Dear colleague,

The two total singlets of your four-dot plaquette are separated by $2\sqrt{J_1^2+J_2^2-J_1J_2}$, where $J_1$ and $J_2$ are the exchange energies per bond in the two directions. When you sweep $J_1/J_2$ at fixed $J_1+J_2=2J$, the oscillation frequency between them passes through a minimum of $2J/h$ at $J_1=J_2=J$. I derive this below, together with the eigenstates and the readout signals, and then evaluate it for a model of your germanium array.

## Premises and conventions

**1. Four spins.** The dots are numbered 1, 2, 3, 4 in order around the plaquette. Each holds one carrier, described by an effective spin 1/2. The operators $\mathbf S_i$ are dimensionless, so $S_i^z=\pm1/2$, and the total spin is $\mathbf S=\mathbf S_1+\mathbf S_2+\mathbf S_3+\mathbf S_4$, with quantum numbers $S$ and $M$.

**2. Isotropic exchange along the edges.** The Hamiltonian is

$$H=J_1(\mathbf S_1\cdot\mathbf S_2+\mathbf S_3\cdot\mathbf S_4)+J_2(\mathbf S_2\cdot\mathbf S_3+\mathbf S_4\cdot\mathbf S_1).\tag{1}$$

The gates set the energies $J_1\ge0$ and $J_2\ge0$, which are not both zero. The model has no coupling across the diagonals and no anisotropic exchange.

**3. A uniform Zeeman term.** A magnetic field, if you apply one, adds $E_ZS^z$ to (1), with the same Zeeman energy $E_Z$ and the same axis on all four dots.

**4. Ideal preparation, evolution and readout.** Pairs 12 and 34 are each prepared in a singlet. The couplings are then switched to the chosen values without changing the spin state, and they stay constant during a unitary evolution of duration $t$. The readout is a projective measurement that distinguishes the singlet from the triplet of one pair.

The spectrum rests on premises 1 to 3, and the time-dependent signals on all four. Frequencies are cyclic, so an energy interval $\Delta$ corresponds to $f=\Delta/h$. In a ket such as $|{\uparrow\downarrow\uparrow\downarrow}\rangle$ the spins stand in the order 1, 2, 3, 4.

## Exchange as a permutation

For two spins 1/2 we have $(\mathbf S_i+\mathbf S_j)^2=3/2+2\,\mathbf S_i\cdot\mathbf S_j$. The left side is 0 in the pair singlet and 2 in the pair triplet, so $\mathbf S_i\cdot\mathbf S_j$ takes the values $-3/4$ and $+1/4$. In the convention of (1), the coupling of an isolated bond therefore equals its singlet–triplet splitting.

Let $P_{ij}$ be the operator that interchanges spins $i$ and $j$. It is $-1$ on the antisymmetric singlet and $+1$ on the symmetric triplet. Comparing the two sets of eigenvalues gives

$$\mathbf S_i\cdot\mathbf S_j=\tfrac12P_{ij}-\tfrac14,\tag{2}$$

and (1) becomes

$$H=\frac{J_1}{2}(P_{12}+P_{34})+\frac{J_2}{2}(P_{23}+P_{41})-\frac{J_1+J_2}{2}.\tag{3}$$

An interchange leaves the sum $\mathbf S$ unchanged, so each $P_{ij}$ commutes with $\mathbf S$, and so does $H$. The Zeeman term commutes with $\mathbf S^2$ and $S^z$. Thus $S$ and $M$ are conserved, and we may treat each value of $S$ separately.

To count the states, couple 1 with 2 and 3 with 4. Each pair has spin 0 or 1. Two pair singlets give one total singlet. A pair singlet with a pair triplet gives a total triplet, in two ways. Two pair triplets give one multiplet each of $S=0$, 1 and 2. There are consequently two singlets, three triplets and one quintet, which account for all $2+9+5=16$ states.

The singlet space is therefore two-dimensional and is mapped into itself by $H$. Its states have $M=0$, so the Zeeman term vanishes on it, and the singlet energies do not depend on $E_Z$.

## The valence-bond states

Write a singlet bond as

$$[ij]=\frac{|{\uparrow_i\downarrow_j}\rangle-|{\downarrow_i\uparrow_j}\rangle}{\sqrt2},$$

so that $[ji]=-[ij]$. A product of two such bonds covering all four dots has total spin zero. The two coverings by edges are

$$|a\rangle=[12][34],\qquad |b\rangle=[23][41],$$

and the order of the indices fixes their signs. To expand them, introduce three mutually orthogonal vectors, each of squared norm 2:

$$\begin{aligned}|u\rangle&=|{\uparrow\downarrow\uparrow\downarrow}\rangle+|{\downarrow\uparrow\downarrow\uparrow}\rangle,\\ |v\rangle&=|{\uparrow\downarrow\downarrow\uparrow}\rangle+|{\downarrow\uparrow\uparrow\downarrow}\rangle,\\ |w\rangle&=|{\uparrow\uparrow\downarrow\downarrow}\rangle+|{\downarrow\downarrow\uparrow\uparrow}\rangle.\end{aligned}$$

Multiplying out the bonds gives

$$|a\rangle=\frac{|u\rangle-|v\rangle}{2},\qquad |b\rangle=\frac{|u\rangle-|w\rangle}{2},\qquad\langle a|b\rangle=\frac12.\tag{4}$$

Both states are normalised. Since their overlap has modulus less than one, they are linearly independent and span the singlet space. The covering by the two diagonals is a combination of them: the same expansion gives $[13][24]=(|w\rangle-|v\rangle)/2=|a\rangle-|b\rangle$.

Now apply the interchanges to the kets. Both $P_{12}$ and $P_{34}$ swap $|u\rangle$ with $|v\rangle$ and leave $|w\rangle$ unchanged. Both $P_{23}$ and $P_{41}$ swap $|u\rangle$ with $|w\rangle$ and leave $|v\rangle$ unchanged. On the singlet space, then, $P_{34}=P_{12}$ and $P_{41}=P_{23}$, and (4) yields

$$\begin{aligned}P_{12}|a\rangle&=-|a\rangle,& P_{12}|b\rangle&=|b\rangle-|a\rangle,\\ P_{23}|b\rangle&=-|b\rangle,& P_{23}|a\rangle&=|a\rangle-|b\rangle.\end{aligned}\tag{5}$$

Opposite edges contribute equally, which cancels the factors 1/2 in front of the interchanges in (3). The Hamiltonian restricted to the singlets is

$$H_0=J_1P_{12}+J_2P_{23}-\frac{J_1+J_2}{2}.\tag{6}$$

This step also covers a plaquette whose four bonds have different couplings $J_{12}$, $J_{23}$, $J_{34}$ and $J_{41}$. Such a Hamiltonian still conserves the total spin, and the equalities $P_{34}=P_{12}$ and $P_{41}=P_{23}$ reduce it to (6) with

$$J_1=\frac{J_{12}+J_{34}}{2},\qquad J_2=\frac{J_{23}+J_{41}}{2}.$$

Every result below that concerns the singlet space thus holds for unequal opposite bonds, provided you read $J_1$ and $J_2$ as these averages.

## The two singlet energies

Because $|a\rangle$ and $|b\rangle$ overlap, I pass to an orthonormal basis. Subtracting from $|b\rangle$ its projection on $|a\rangle$ leaves $|b\rangle-\tfrac12|a\rangle$, whose squared norm is $3/4$. Hence

$$|0\rangle=|a\rangle,\qquad |1\rangle=\frac{2|b\rangle-|a\rangle}{\sqrt3},\qquad |b\rangle=\frac12|0\rangle+\frac{\sqrt3}{2}|1\rangle.\tag{7}$$

Let $\sigma_z$ and $\sigma_x$ be the Pauli matrices in this basis, with $\sigma_z|0\rangle=+|0\rangle$. From (5), $P_{12}|0\rangle=-|0\rangle$ and $P_{12}|1\rangle=(2|b\rangle-2|a\rangle+|a\rangle)/\sqrt3=|1\rangle$. For the other interchange,

$$P_{23}|0\rangle=|a\rangle-|b\rangle=\frac12|0\rangle-\frac{\sqrt3}{2}|1\rangle,$$

$$P_{23}|1\rangle=-\frac{|a\rangle+|b\rangle}{\sqrt3}=-\frac{\sqrt3}{2}|0\rangle-\frac12|1\rangle.$$

Thus $P_{12}=-\sigma_z$ and $P_{23}=\tfrac12\sigma_z-\tfrac{\sqrt3}{2}\sigma_x$. Insertion in (6) gives

$$H_0=-\frac{J_1+J_2}{2}-\left(J_1-\frac{J_2}{2}\right)\sigma_z-\frac{\sqrt3}{2}J_2\,\sigma_x.\tag{8}$$

Define an energy $W$ and an angle $\theta$ by

$$W\cos\theta=J_1-\frac{J_2}{2},\qquad W\sin\theta=\frac{\sqrt3}{2}J_2,\qquad W\ge0.\tag{9}$$

Squaring and adding gives $W^2=J_1^2+J_2^2-J_1J_2$. The two expressions in (9) cannot vanish together unless $J_1=J_2=0$, which premise 2 excludes, so $W>0$. Equation (8) now reads

$$H_0=-\frac{J_1+J_2}{2}-WN,\qquad N=\sigma_z\cos\theta+\sigma_x\sin\theta.$$

The Pauli matrices anticommute and each squares to one, so $N^2=1$. Since $N$ is also traceless, its eigenvalues are $+1$ and $-1$. The singlet energies are therefore

$$\boxed{E_\pm=-\frac{J_1+J_2}{2}\pm\sqrt{J_1^2+J_2^2-J_1J_2}}\tag{10}$$

The two levels lie at a distance $W$ on either side of their mean, so they do not cross. Their separation is $2W$, and the associated frequency is

$$f=\frac{E_+-E_-}{h}=\frac2h\sqrt{J_1^2+J_2^2-J_1J_2}.\tag{11}$$

The lower level belongs to $N=+1$. By the angle-subtraction formulas, the normalised eigenvectors are

$$|E_-\rangle=\cos\frac\theta2\,|0\rangle+\sin\frac\theta2\,|1\rangle,\qquad |E_+\rangle=-\sin\frac\theta2\,|0\rangle+\cos\frac\theta2\,|1\rangle.\tag{12}$$

At $J_2=0$ we have $\theta=0$, and the lower singlet is $|a\rangle$, with energy $-3J_1/2$. At $J_1=0$ we have $\theta=2\pi/3$, and (7) shows that the lower singlet is $|b\rangle$, with energy $-3J_2/2$. In each limit the energy is that of two separate singlet bonds.

## The minimum along a sweep

Multiplying both couplings by a common positive factor multiplies $W$ by that factor. The frequency along a sweep of the ratio $r=J_1/J_2$ therefore depends on what you hold fixed. For a fixed sum $J_1+J_2=2J$, write

$$J_1=J(1+\delta),\qquad J_2=J(1-\delta),\qquad\delta=\frac{r-1}{r+1}.$$

Then $J_1^2+J_2^2=2J^2(1+\delta^2)$ and $J_1J_2=J^2(1-\delta^2)$, so that $W^2=J^2(1+3\delta^2)$. Equations (10) and (11) become

$$E_\pm=-J\pm J\sqrt{1+3\delta^2},\qquad f=\frac{2J}{h}\sqrt{1+3\delta^2}=\frac{4J}{h}\,\frac{\sqrt{r^2-r+1}}{r+1}.\tag{13}$$

The square root $\sqrt{1+3\delta^2}$ is smallest at $\delta=0$. Hence

$$\boxed{f_{\min}=\frac{2J}{h}\quad\text{at}\quad J_1=J_2=J}\tag{14}$$

with $E_-=-2J$ and $E_+=0$. Replacing $r$ by $1/r$ reverses the sign of $\delta$ and leaves $f$ unchanged, so reciprocal ratios give the same frequency.

At the minimum, an imbalance changes the frequency in second order, $f/f_{\min}=1+\tfrac32\delta^2+O(\delta^4)$, whereas a fractional change of $J$ produces an equal fractional change of $f$. Solving (13) for $\delta$ shows that $f$ stays within a fraction $\eta<1$ of its minimum when

$$|\delta|\le\delta_\eta=\sqrt{\frac{2\eta+\eta^2}{3}},\qquad\text{that is,}\qquad\frac{1-\delta_\eta}{1+\delta_\eta}\le r\le\frac{1+\delta_\eta}{1-\delta_\eta}.\tag{15}$$

If you hold $J_2$ fixed instead and vary $J_1$, completing the square in (11) gives

$$f=\frac{2J_2}{h}\sqrt{\left(r-\tfrac12\right)^2+\tfrac34}.$$

On that path the minimum is $\sqrt3\,J_2/h$ and lies at $r=1/2$. To identify the frequency minimum with equal couplings, you should therefore keep the sum fixed.

Evaluating (11) along the two paths gives the curves below, which show $hf/J$ against $r$ at fixed $J_1+J_2=2J$ and at fixed $J_2=J$. They cross at $r=1$, where $hf=2J$. That point is the minimum of the sweep at fixed sum, whereas the sweep at fixed $J_2$ falls further, to $\sqrt3\,J$ at $r=1/2$.

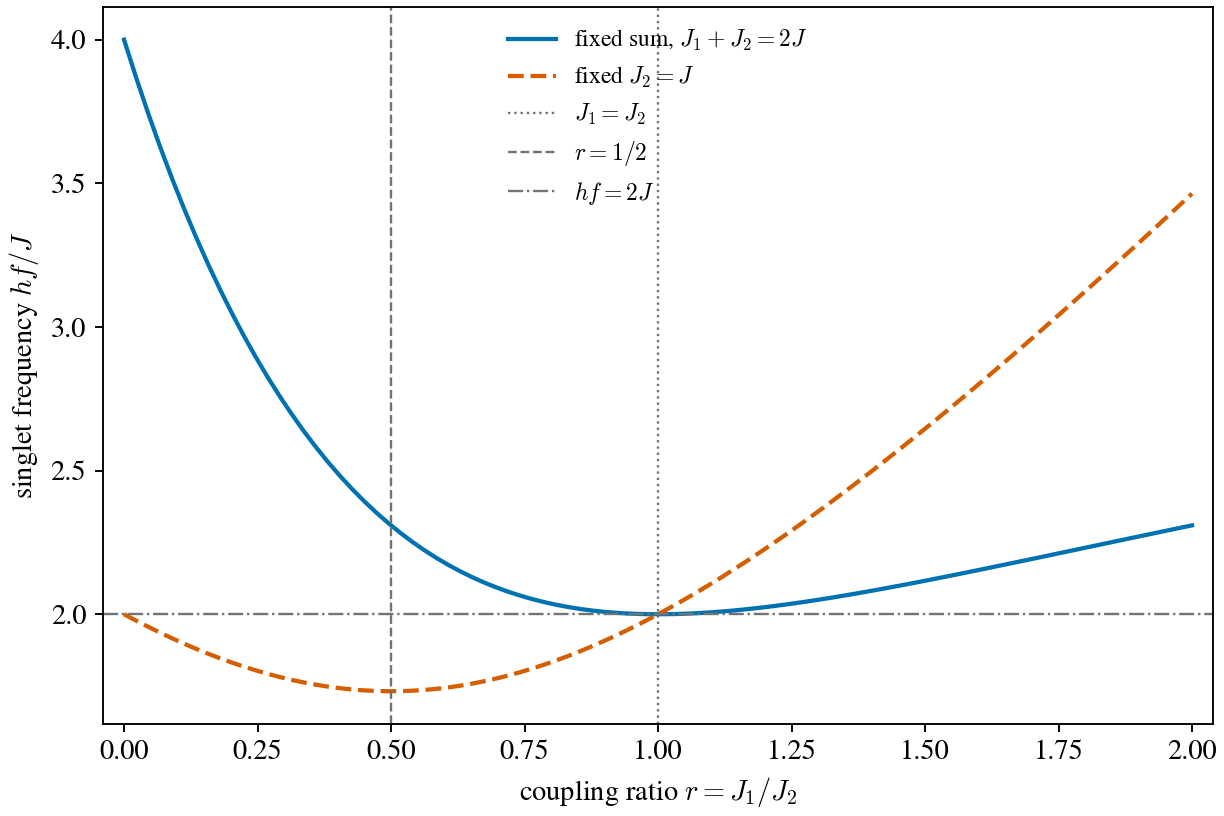

## The resonating states

At $J_1=J_2=J$, equation (9) gives $\theta=\pi/3$. With (7), the eigenvectors (12) become

$$|s\rangle=\frac{|a\rangle+|b\rangle}{\sqrt3}\quad(E_-=-2J),\qquad |d\rangle=|b\rangle-|a\rangle\quad(E_+=0).$$

These are the resonating valence-bond states: each contains the two edge coverings with coefficients of equal magnitude. The quarter turn $1\to2\to3\to4\to1$ takes $[12][34]$ to $[23][41]$ and $[23][41]$ to $[34][12]$. It thus interchanges $|a\rangle$ and $|b\rangle$, so $|s\rangle$ is even under this rotation and $|d\rangle$ is odd. The expansion of the diagonal covering shows further that $|d\rangle=-[13][24]$.

By (8), a single covering has the mean energy $\langle a|H|a\rangle=-3J_1/2$, which here is $-3J/2$. Superposing the two coverings in $|s\rangle$ lowers the energy by $J/2$.

These states also account for the form of (13). At fixed sum, an imbalance adds $J\delta\,(P_{12}-P_{23})$ to the balanced Hamiltonian. From (5), this combination of interchanges turns $|s\rangle$ into $\sqrt3\,|d\rangle$ and $|d\rangle$ into $\sqrt3\,|s\rangle$. In the basis $|s\rangle,|d\rangle$,

$$H_0=\begin{pmatrix}-2J&\sqrt3\,J\delta\\ \sqrt3\,J\delta&0\end{pmatrix}.$$

The imbalance has no diagonal element, so it shifts neither level in first order. Its off-diagonal element pushes the levels apart for either sign of $\delta$.

## The triplets and the quintet

To place the singlets in the full spectrum, take the four states with $M=1$, in which one spin points down and the other three point up. Each triplet and the quintet has one member in this space. Label a vector by its four amplitudes for the down spin to be on dot 1, 2, 3 or 4.

Of the two operators $P_{12}$ and $P_{34}$, one moves the down spin to its partner dot and the other leaves the state unchanged. Thus $P_{12}+P_{34}=1+X_1$, where $X_1$ swaps the amplitudes $1\leftrightarrow2$ and $3\leftrightarrow4$. Likewise $P_{23}+P_{41}=1+X_2$, where $X_2$ swaps $2\leftrightarrow3$ and $4\leftrightarrow1$. With equal opposite bonds, as in (1), the constants in (3) cancel and leave

$$H=\tfrac12(J_1X_1+J_2X_2).$$

The following four orthogonal vectors are eigenvectors of both $X_1$ and $X_2$, and hence of $H$.

| Amplitudes | $X_1$ | $X_2$ | Energy at $E_Z=0$ | $S$ |
|---|---|---|---|---|
| $(1,1,1,1)$ | $+1$ | $+1$ | $(J_1+J_2)/2$ | 2 |
| $(1,1,-1,-1)$ | $+1$ | $-1$ | $(J_1-J_2)/2$ | 1 |
| $(1,-1,-1,1)$ | $-1$ | $+1$ | $(J_2-J_1)/2$ | 1 |
| $(1,-1,1,-1)$ | $-1$ | $-1$ | $-(J_1+J_2)/2$ | 1 |

The first vector results from applying the total lowering operator to $|{\uparrow\uparrow\uparrow\uparrow}\rangle$, so it belongs to the quintet. The other three are orthogonal to it and therefore belong to the triplets.

At zero field the lowest triplet lies at $-(J_1+J_2)/2$, midway between the two singlets of (10). The state $|E_-\rangle$ is thus the ground state, and its distance to the lowest triplet is $W=hf/2$. At equal couplings the singlet–triplet interval is $J$ and the singlet–singlet interval is $2J$. At that point the other two triplets are degenerate with $|d\rangle$, but conservation of $S$ forbids a matrix element between them and the singlet.

In a field each level moves by $ME_Z$. The lowest triplet component stays above $E_-$ when $|E_Z|<W$, and the lowest quintet component does so when $2|E_Z|<W+J_1+J_2$. Since $W^2=(J_1+J_2)^2-3J_1J_2$, we have $W\le J_1+J_2$, and the first condition implies the second. The lower singlet is therefore the ground state for $|E_Z|<W$. The oscillation derived next does not require this condition, because a prepared singlet remains in the singlet space for any $E_Z$.

## The readout signals

By premise 4 the initial state is $|a\rangle=|0\rangle$. Because $N^2=1$, the exponential series splits into a cosine and a sine:

$$e^{-iH_0t/\hbar}=e^{i(J_1+J_2)t/2\hbar}\,(\cos\varphi+iN\sin\varphi),\qquad\varphi=\frac{Wt}{\hbar}=\pi ft.$$

Dropping the overall phase, which cancels in probabilities, we obtain

$$|\psi(t)\rangle=(\cos\varphi+i\cos\theta\sin\varphi)|0\rangle+i\sin\theta\sin\varphi\,|1\rangle.\tag{16}$$

The projector on the singlet of pair $ij$ is $(1-P_{ij})/2$. On the two-dimensional singlet space, $P_{12}$ and $P_{23}$ each have one eigenvalue $-1$, with the eigenvectors $|a\rangle$ and $|b\rangle$ given by (5). The projectors for pairs 12 and 23 are therefore $|a\rangle\langle a|$ and $|b\rangle\langle b|$. Those for pairs 34 and 41 are respectively the same.

The probability of finding pair 12 in a singlet is $|\langle0|\psi\rangle|^2=1-\sin^2\theta\sin^2\varphi$. With (9),

$$p_{12}(t)=1-A_{12}\sin^2(\pi ft),\qquad A_{12}=\frac{3J_2^2}{4W^2}=\frac{3}{4(r^2-r+1)}.\tag{17}$$

For pair 23, equations (7), (9) and (16) give

$$\langle b|\psi\rangle=\frac12\cos\varphi+\frac i2\left(\cos\theta+\sqrt3\sin\theta\right)\sin\varphi=\frac12\cos\varphi+i\,\frac{J_1+J_2}{2W}\sin\varphi.$$

Taking the squared modulus and using $(J_1+J_2)^2-W^2=3J_1J_2$, we find

$$p_{23}(t)=\frac14+A_{23}\sin^2(\pi ft),\qquad A_{23}=\frac{3J_1J_2}{4W^2}=\frac{3r}{4(r^2-r+1)}.\tag{18}$$

Since $\sin^2(\pi ft)=[1-\cos(2\pi ft)]/2$, the two signals oscillate in antiphase at the frequency $f$ of (11), with peak-to-peak amplitudes $A_{12}$ and $A_{23}$.

The amplitudes are functions of $r$ alone, so their maxima do not depend on the path of the sweep. The denominator $r^2-r+1$ is smallest at $r=1/2$, where $A_{12}=1$. For $r>0$ we can write $A_{23}=3/[4(r+1/r-1)]$, and $r+1/r\ge2$ shows that its maximum is $3/4$, at $r=1$. At equal couplings $p_{23}$ therefore reaches 1, first at

$$t_{ab}=\frac{1}{2f_{\min}}=\frac{h}{4J}.\tag{19}$$

At that time the covering $[12][34]$ has turned completely into $[23][41]$, up to a phase. It returns after twice that time.

For $J_2>0$ you can also invert the signals. Equation (17) with $2W=hf$ gives $A_{12}=3J_2^2/(hf)^2$, and the quotient of the two amplitudes is $r$. Hence

$$J_2=hf\sqrt{\frac{A_{12}}{3}},\qquad J_1=J_2\,\frac{A_{23}}{A_{12}}.\tag{20}$$

The amplitudes thus distinguish $r$ from $1/r$, which share a frequency at fixed sum.

## A sweep in a model of your germanium array

I model the gate-controlled germanium array by premises 1 to 4, with an assumed coupling scale $J/h$ = 30 MHz, or $J$ = 1.24 × 10⁻⁷ eV. No material constant of germanium enters, and the numbers that follow are those of this model. The gates sweep $r$ from 0 to 2 while holding $(J_1+J_2)/h$ at 60 MHz, so that

$$J_1=\frac{2Jr}{1+r},\qquad J_2=\frac{2J}{1+r}.$$

Equations (10), (11), (17) and (18) give the following values, with energies divided by $h$ and frequencies in MHz.

| $r$ | $J_1/h$ | $J_2/h$ | $E_-/h$ | $E_+/h$ | $f$ | $A_{12}$ | $A_{23}$ |
|---|---|---|---|---|---|---|---|
| 0 | 0 | 60.0 | -90.0 | 30.0 | 120.0 | 0.750 | 0 |
| 1/4 | 12.0 | 48.0 | -73.3 | 13.3 | 86.5 | 0.923 | 0.231 |
| 1/2 | 20.0 | 40.0 | -64.6 | 4.6 | 69.3 | 1.000 | 0.500 |
| 1 | 30.0 | 30.0 | -60.0 | 0 | 60.0 | 0.750 | 0.750 |
| 3/2 | 36.0 | 24.0 | -61.7 | 1.7 | 63.5 | 0.429 | 0.643 |
| 2 | 40.0 | 20.0 | -64.6 | 4.6 | 69.3 | 0.250 | 0.500 |

At $r=0$ the frequency is 120.0 MHz. Pair 12 oscillates while $p_{23}$ stays at $1/4$, because $P_{23}$ commutes with $H$ when $J_1=0$. At $r=1/2$ the frequency has fallen to 69.3 MHz, and $p_{12}$ swings over the whole interval from 1 to 0. The end point $r=2$ has the same frequency but different amplitudes, from which (20) recovers $J_1/h$ = 40.0 MHz and $J_2/h$ = 20.0 MHz.

Between these two points lies the minimum. For a chosen tolerance $\eta$ = 0.01, equation (15) keeps the frequency within that fraction of its lowest value for $r$ from 0.849 to 1.18. At $r=1$ itself, the resonating states $|s\rangle$ and $|d\rangle$ are separated by 2.48 × 10⁻⁷ eV. Your prepared covering turns into the other one after 8.33 ns and returns after 16.7 ns, at the minimum frequency $2J/h$ = 60.0 MHz.